# What is the drain charge of a nanosheet switch at zero drain bias, from off to on?

**Question**

I am modelling an n-channel nanosheet switch with source and drain both at 0 V. The strong-inversion expression $Q_D=-\tfrac12WLC\,(V_G-V_T)$ vanishes at threshold and has the wrong sign below it, so I need one that holds through the whole gate swing.

My model device has these assumed parameters:

- 3 stacked gate-all-around sheets, each 30 nm wide and 5 nm thick, with total perimeter $W$;
- gate length $L$ = 40 nm;
- gate capacitance per area $C$ = 0.03 F/m²;
- threshold voltage $V_T$ = 0.3 V.

The temperature is 300 K. The sheets are undoped, with a potential $\psi$ uniform over each cross-section. I assume Boltzmann statistics, a gradual channel, drift-diffusion with constant mobility $\mu$ and quasi-static operation, and I count the channel charge alone.

1. What is the Ward–Dutton drain charge for arbitrary terminal voltages?
2. What are this charge and its three capacitances at zero drain bias for $V_G$ = 0 V, 0.3 V and 0.6 V?
3. How much charge passes through the drain when the gate falls from 0.6 V to 0 V?

**Answer**

Keep the two ends of the channel distinct until the end, because the capacitances require moving one terminal while the other stays fixed.

**Charge control**

Let $U_T=kT/e$, let $V$ be the electron quasi-Fermi potential, and let $\sigma$ be the magnitude of the electron charge per gate area. Boltzmann statistics and Gauss's law give

$$\sigma=\sigma_0e^{(\psi-V)/U_T},\qquad \sigma=C\,(V_G-V_0-\psi),$$

with constants $\sigma_0$ and $V_0$. Define $q=\sigma/(2CU_T)$ and $V_T=V_0+U_T\ln(2CU_T/\sigma_0)$. Eliminating $\psi$ leaves

$$2q+\ln q=v,\qquad v=\frac{V_G-V_T-V}{U_T}.\tag{1}$$

The solution is $q=\tfrac12\mathrm W_0(2e^v)$, where $\mathrm W_0$ is the principal branch of the Lambert function. Setting $V=V_S$ or $V_D$ gives the end values $q_s$ and $q_d$. Weak inversion means $q\ll1$, strong inversion $q\gg1$.

**Channel profile**

Let $\xi=y/L$ run from 0 at the source to 1 at the drain, and count the current $I$ positive from drain to source. Drift and diffusion together give $I=\mu W\sigma\,dV/dy$. Along the channel, (1) gives $dV=-U_T(2+1/q)\,dq$. With $x=q+\tfrac12$,

$$I=-I_0(2q+1)\frac{dq}{d\xi}=-I_0\frac{d(x^2)}{d\xi},\qquad I_0=\frac{2\mu WCU_T^2}{L}.\tag{2}$$

In the steady state $I$ is uniform, so $x^2$ is linear in position:

$$x^2=x_s^2-\xi\,(x_s^2-x_d^2).\tag{3}$$

**1. The drain charge**

The electron charge per unit $\xi$ is $-Q_0q$, with $Q_0=2WLCU_T$. Continuity reads $\partial I/\partial\xi=-Q_0\,\partial q/\partial t$. Multiply by $\xi$, integrate by parts and use (2). The current into the drain is

$$I_D=I_0(x_s^2-x_d^2)+\frac{dQ_D}{dt},\qquad Q_D=-Q_0\int_0^1\xi\,q\,d\xi.\tag{4}$$

This defines the Ward–Dutton charge, which is negative for electrons. Quasi-static operation means evaluating it with profile (3). Write $Q_D=-Q_0f$ and change the variable from $\xi$ to $x$:

$$f+\frac14=\frac{2}{(x_s^2-x_d^2)^2}\int_{x_d}^{x_s}(x_s^2-x^2)\,x^2\,dx=\frac{2}{15}\,\frac{2x_s^5-5x_s^2x_d^3+3x_d^5}{(x_s^2-x_d^2)^2}.$$

The numerator contains the factor $(x_s-x_d)^2$. Cancelling it removes the $0/0$ at zero drain bias:

$$\boxed{f=-\frac{Q_D}{2WLC\,kT/e}=\frac{2}{15}\,\frac{3x_d^3+6x_d^2x_s+4x_dx_s^2+2x_s^3}{(x_s+x_d)^2}-\frac14}\tag{5}$$

Since $x_s+x_d>1$ and $q$ is a smooth function of $v$, the charge and all its derivatives are continuous from weak to strong inversion.

**2. Zero drain bias**

At $q_s=q_d=q$, equation (5) gives

$$f=\frac q2,\qquad \frac{\partial f}{\partial q_d}=\frac13,\qquad \frac{\partial f}{\partial q_s}=\frac16.$$

The drain therefore holds half of the channel charge. By (1),

$$Q_D=-WLCU_T\,q=-\tfrac12WLC\,(V_G-V_T-U_T\ln q).$$

Your expression lacks the logarithm, which keeps $Q_D$ negative below threshold.

The full drain charge approaches zero from below as the gate voltage falls, while the strong-inversion line crosses zero at $V_T$ = 0.3 V and turns positive. Both are plotted against $V_G$ for the model device at 300 K, with source and drain at 0 V. The curves meet at $q=1$, where $V_G=V_T+2U_T$; above that point the strong-inversion expression overestimates the magnitude of the charge by $\tfrac12WLCU_T\ln q$.

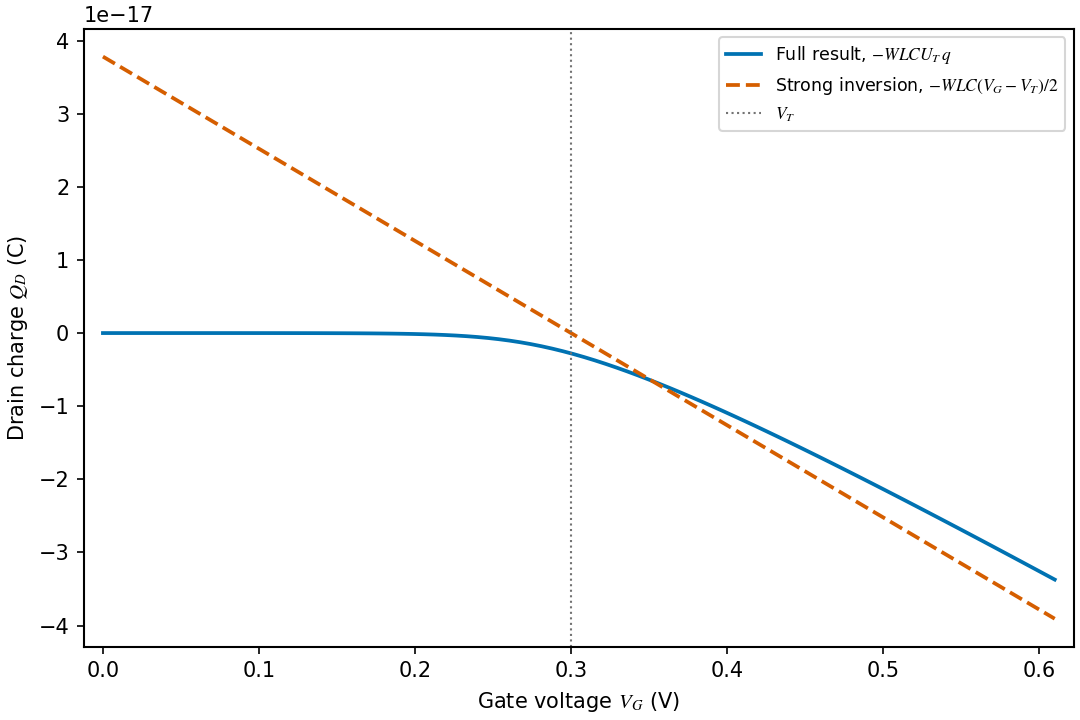

Define $C_{DX}=\partial Q_D/\partial V_X$ with the other terminal voltages fixed and no added minus sign. Equation (1) gives $dq/dv=q/(2q+1)$. With $\eta=2q/(2q+1)$,

$$C_{DD}=\frac{\eta}{3}WLC,\qquad C_{DS}=\frac{\eta}{6}WLC,\qquad C_{DG}=-\frac{\eta}{2}WLC.$$

They sum to zero, so a common shift of all three voltages leaves $Q_D$ unchanged. Although the charge divides equally, $C_{DD}=2C_{DS}$ at every gate voltage.

For the model device:

- $W$ = 3 × 2 × (30 nm + 5 nm) = 210 nm
- $U_T$ = 25.85 mV
- $WLC$ = 2.52 × 10⁻¹⁶ F
- $Q_0$ = 2 × 2.52 × 10⁻¹⁶ F × 25.85 mV = 1.30 × 10⁻¹⁷ C

| | Off | Threshold | On |
|---|---|---|---|
| $V_G$ (V) | 0 | 0.3 | 0.6 |
| $v$ | −11.6 | 0 | 11.6 |
| $q$ | 9.12 × 10⁻⁶ | 0.426 | 5.00 |
| $\eta$ | 1.82 × 10⁻⁵ | 0.460 | 0.909 |
| $Q_D$ (C) | −5.94 × 10⁻²³ | −2.78 × 10⁻¹⁸ | −3.26 × 10⁻¹⁷ |
| $C_{DD}$ (F) | 1.53 × 10⁻²¹ | 3.87 × 10⁻¹⁷ | 7.64 × 10⁻¹⁷ |
| $C_{DS}$ (F) | 7.66 × 10⁻²² | 1.93 × 10⁻¹⁷ | 3.82 × 10⁻¹⁷ |
| $C_{DG}$ (F) | −2.30 × 10⁻²¹ | −5.80 × 10⁻¹⁷ | −1.15 × 10⁻¹⁶ |

**3. Turning the switch off**

With both ends held at 0 V, $x_s=x_d$ throughout the ramp, and the first term of $I_D$ in (4) vanishes. Hence

$$\int I_D\,dt=Q_D(\text{off})-Q_D(\text{on}).$$

For the model device this is 3.26 × 10⁻¹⁷ C. The positive sign means that conventional current enters the drain: on average 203 electrons leave the channel through the drain, and by symmetry the same number leave through the source.